# Mobile ion dose from the triangular voltage sweep peak

A voltage ramp across a dielectric film draws a charging current. If the film holds mobile ions, their passage from one interface to the other adds a peak to that current. This guide derives the area of the peak and obtains the ion dose from it. At each **Predict** mark, write down your answer before reading on.

## Premises and signs

The capacitor is planar, with metal electrodes at $x=0$ (electrode 1) and $x=d$ (electrode 2), both of area $A$. The premises are:

1. All fields and densities depend on $x$ and time $t$ alone. Edge fields are left out.
2. The film has a uniform permittivity $\varepsilon$ that stays constant during the sweep. The temperature is constant.
3. The mobile ions are positive. The electrodes block them: no ion enters, leaves or is neutralised during the sweep. Any other charge in the film is fixed in place and in amount.
4. The potential drop across the film is $\phi(0)-\phi(d)=V+V_c$, where $V$ is the applied voltage and $V_c$ is a constant contact offset.
5. The voltage changes at a constant signed rate $r=dV/dt\neq 0$.
6. Electronic leakage is absent, or has been subtracted from the current. A later section puts it back.

The current $I$ is positive when it flows from the external circuit into electrode 1. The electric field $E$ is positive along $+x$. A rising $V$ therefore favours motion of the ions from $x=0$ towards $x=d$.

The total mobile charge and its centroid are

$$Q_m=A\int_0^d\rho_m\,dx,\qquad X(t)=\frac{A}{Q_m}\int_0^d x\,\rho_m(x,t)\,dx ,$$

where $\rho_m$ is the mobile charge density. Ions gathered at an interface lie just inside the film and are included in these integrals. By premise 3, $Q_m$ is constant.

## Step 1: the charge on electrode 1

The field inside the metal is zero, so Gauss's law at the metal surface gives the electrode charge

$$Q_1=\varepsilon A\,E(0).$$

Inside the film, let $\rho$ be the whole charge density, mobile plus fixed. Gauss's law reads $\varepsilon\,dE/dx=\rho$, and integration from the electrode gives

$$E(x)=E(0)+\frac1\varepsilon\int_0^x\rho(x')\,dx' .$$

The integral of the field across the film is the potential drop:

$$V+V_c=E(0)\,d+\frac1\varepsilon\int_0^d\!\int_0^x\rho(x')\,dx'\,dx .$$

**Predict.** In the double integral, how much weight does a charge at position $x'$ receive?

The charge at $x'$ contributes for every $x$ between $x'$ and $d$, a range of length $d-x'$. Exchanging the order of integration therefore gives

$$V+V_c=E(0)\,d+\frac1\varepsilon\int_0^d(d-x)\,\rho(x)\,dx .$$

Solve for $E(0)$, multiply by $\varepsilon A$, and define $C=\varepsilon A/d$:

$$Q_1=C\,(V+V_c)-A\int_0^d\left(1-\frac xd\right)\rho\,dx .$$

The mobile part of the last term is $-Q_m(1-X/d)$. The fixed part is a constant, which we call $Q_0$. Hence

$$Q_1=C\,(V+V_c)-Q_m\left(1-\frac Xd\right)+Q_0 .$$

The details of the ion distribution have dropped out: at a given voltage, $Q_1$ depends on the mobile ions through $Q_m$ and $X$. No assumption of a low ion density was made, because $E$ includes the field of the ions themselves.

## Step 2: the current

**Predict.** Ions leave electrode 1 while $V$ is held constant. Does the external current into electrode 1 have a positive or a negative sign?

With all ions at $x=0$, the mobile term in $Q_1$ is $-Q_m$. With all ions at $x=d$, it is zero. The charge on electrode 1 rises, so the current is positive.

In general, without leakage, charge reaches electrode 1 through the wire alone. Thus $I=dQ_1/dt$. The quantities $V_c$, $Q_0$, $Q_m$ and $C$ are constant, which leaves

$$I=C\,r+\frac{Q_m}{d}\frac{dX}{dt}.$$

The first term is the capacitive baseline, and the second is the ionic current. Since $r$ is constant and nonzero, each time in the sweep corresponds to one voltage, and $dX/dt=r\,dX/dV$. Division by $r$ gives

$$\frac Ir-C=\frac{Q_m}{d}\frac{dX}{dV}.$$

Here $X$ is followed along the actual sweep. It need not be an equilibrium function of voltage.

## Step 3: the area of the peak

Let the sweep run from $V_a$ to $V_b$, with centroids $X_a$ and $X_b$ at its ends.

**Predict.** What survives of the path $X(V)$ after integration?

The right-hand side is a derivative, so its integral depends on the two end positions:

$$\int_{V_a}^{V_b}\left(\frac Ir-C\right)dV=Q_m\,\frac{X_b-X_a}{d}.$$

Now add the condition of complete transfer: all mobile ions start at $x=0$ and finish at $x=d$. Then $X_a=0$, $X_b=d$, and

$$\boxed{\;\int_{V_a}^{V_b}\left(\frac Ir-C\right)dV=Q_m\;}$$

For ions of charge $ze$, with $e$ the elementary charge, the dose per unit area is

$$N=\frac{Q_m}{zeA}.$$

Two consequences follow from the derivation.

**Incomplete transfer.** All ions lie within the film, so $0\le X\le d$ and $|X_b-X_a|\le d$. The magnitude of the area is therefore at most $Q_m$. A current that has returned to its baseline shows that $X$ has stopped changing. It does not by itself show that $X$ has reached $d$.

**The return sweep.** Let the voltage now fall from $V_b$ to $V_a$ and carry all ions back. Both $r$ and the ionic current are negative, so $I/r-C$ has a positive integral when the area is taken from the lower to the higher voltage. That area is again $Q_m$. Taken along the direction of the falling sweep, the same integral is $-Q_m$.

## Step 4: test two different shapes

The boxed result makes no reference to how the ions move. Two models of the motion put this to the test. Both set $V_c=0$, omit fixed charge, and drop the field of the ions themselves, so that $E=V/d$. These simplifications belong to the two models and not to the general result.

### A sheet that drifts

Let the ions form a thin sheet of constant mobility $\mu$, without diffusion. The sweep has $r>0$ and starts at a negative voltage with the sheet at $x=0$. The sheet stays there until $V=0$, and then moves with velocity $\mu V/d$. Therefore

$$\frac{dX}{dV}=\frac{\mu V}{rd},\qquad X=\frac{\mu V^2}{2rd}.$$

Setting $X=d$ gives the arrival voltage

$$V_*=d\sqrt{\frac{2r}{\mu}} .$$

**Predict.** What shape does the peak have between $0$ and $V_*$?

The excess is

$$\frac Ir-C=\frac{Q_m\mu V}{rd^2},\qquad 0<V<V_* ,$$

and zero outside this interval. It is a right triangle of base $V_*$ and height $2Q_m/V_*$. Its area is

$$\frac12\,V_*\,\frac{2Q_m}{V_*}=Q_m .$$

This model also shows what a slow, hot sweep accomplishes. Complete transfer requires $V_b\ge V_*$. A smaller $r$ lowers $V_*$. If the mobility rises with temperature, heating lowers $V_*$ as well. Neither change alters the area once the transfer is complete.

### Ions in thermal equilibrium

Now let the sweep be slow enough for the ions to stay in thermal equilibrium at temperature $T$. An ion has potential energy $-zeVx/d$, up to a constant. With $s=x/d$ and $u=zeV/(k_BT)$, the Boltzmann density is proportional to $e^{us}$. The mean position is

$$\frac Xd=\frac{\int_0^1 s\,e^{us}\,ds}{\int_0^1 e^{us}\,ds}.$$

The numerator is $e^u/u-(e^u-1)/u^2$, by parts, and the denominator is $(e^u-1)/u$. Their ratio is

$$\frac Xd=\frac{1}{1-e^{-u}}-\frac1u .$$

**Predict.** Where is this peak centred?

Differentiating the ratio of integrals gives

$$\frac{d}{du}\frac Xd=\langle s^2\rangle-\langle s\rangle^2 ,$$

the variance of $s$. Reversing the sign of $u$ mirrors the density about the middle of the film and leaves the variance unchanged. The peak is therefore symmetric about $V=0$. At $V=0$ the density is uniform, and the variance is $1/3-1/4=1/12$. The height there is $zeQ_m/(12k_BT)$.

As $u\to-\infty$, $X/d\to0$. As $u\to+\infty$, $X/d\to1$. The area over the whole voltage axis is again $Q_m$, although this peak is a symmetric hump and the previous one a triangle.

A window from $-V_0$ to $V_0$ collects a smaller share. With $u_0=zeV_0/(k_BT)$, subtraction of the two end positions gives

$$\frac{1}{Q_m}\int_{-V_0}^{V_0}\left(\frac Ir-C\right)dV=\coth\frac{u_0}{2}-\frac{2}{u_0}.$$

The missing share is the thermal spread of the ions away from the interfaces at the two ends of the sweep. It enters through $X_a$ and $X_b$, as Step 3 requires.

The centroid of the drifting sheet reaches $X/d=1$ at a finite voltage, whereas the equilibrium centroid only approaches that value. Both are plotted against $u=zeV/(k_BT)$ for the upward sweep, with the arrival voltage $V_*$ of the sheet placed at $u=$ 20. The rise of a curve between two voltages is the area of its current peak between them, in units of $Q_m$.

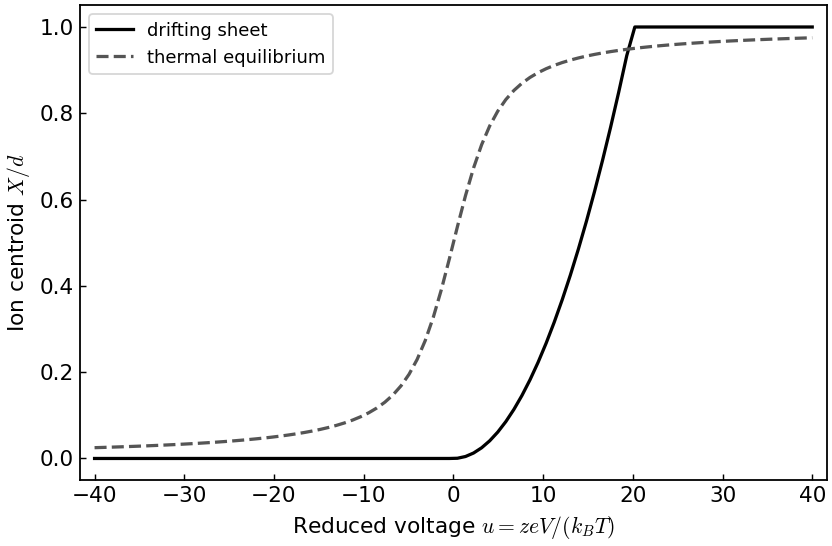

## Step 5: put leakage back

Suppose an electronic current $I_e(V)$ also crosses the film and leaves its stored charge unchanged. The measured current is then the previous $I$ plus $I_e$. For complete transfer, the measured area becomes

$$S(r)=Q_m+\frac{K}{r},\qquad K=\int_{V_a}^{V_b}I_e(V)\,dV .$$

**Predict.** How can two sweeps separate the terms?

Use two different rates $r_1$ and $r_2$ of the same sign, with the same voltage window, the same initial ion positions and the same $I_e(V)$. Let the transfer be complete in both. Multiplication of each area by its rate gives $r_iS_i=r_iQ_m+K$. Subtraction removes $K$:

$$Q_m=\frac{r_1S_1-r_2S_2}{r_1-r_2}.$$

The value of $C$ used in both areas is the capacitance without leakage.

## Numerical illustration: Cu$^+$ in a SiCN capacitor

Consider a model metal-insulator-metal capacitor with a SiCN film of thickness 50 nm and area 1 mm$^2$, held at 473 K. The mobile ions are Cu$^+$, so $z=1$. A hold at negative voltage has placed all of them at $x=0$, and the upward sweep carries all of them to $x=d$. Leakage is absent. The rate is 0.05 V/s.

The following readings are constructed for the exercise. The current is taken as linear in voltage between neighbouring readings. The first and last readings lie on the capacitive baseline.

| $V$ (V) | $I$ (pA) | $I-Cr$ (pA) |
|---:|---:|---:|
| 0 | 44.0 | 0 |
| 1.0 | 48.0 | 4.0 |
| 2.0 | 60.0 | 16.0 |
| 3.0 | 67.0 | 23.0 |
| 4.0 | 55.0 | 11.0 |
| 5.0 | 46.0 | 2.0 |
| 6.0 | 44.0 | 0 |

**Baseline.** The baseline current divided by the rate gives $C=$ 880 pF. From $C=\varepsilon A/d$, the relative permittivity of this model film is 4.97.

**Predict.** The excess is zero at both ends, and the readings are equally spaced by $\Delta V$. What does the area under the straight segments reduce to?

Each interior reading belongs to two neighbouring trapezoids and contributes half of its value to each. With $\Delta V=$ 1 V,

$$Q_m=\frac{\Delta V}{r}\sum_{j=1}^{5}(I_j-Cr).$$

The sum of the excess currents is 56 pA, and the mobile charge is 1.12 nC. Division by $eA$ gives the dose:

$$N=\frac{Q_m}{eA},$$

which equals **6.99 × 10¹¹ Cu$^+$ ions per cm$^2$**.

**Predict.** If the baseline current is read too high by $\delta I$, in which direction does the dose move?

The error is subtracted across the whole window, so the charge falls by $\delta I\,(V_b-V_a)/r$. For $\delta I=$ 1 pA this is 0.120 nC, or 10.7 percent of the mobile charge. The dose falls by the same percentage, since $N$ is proportional to $Q_m$.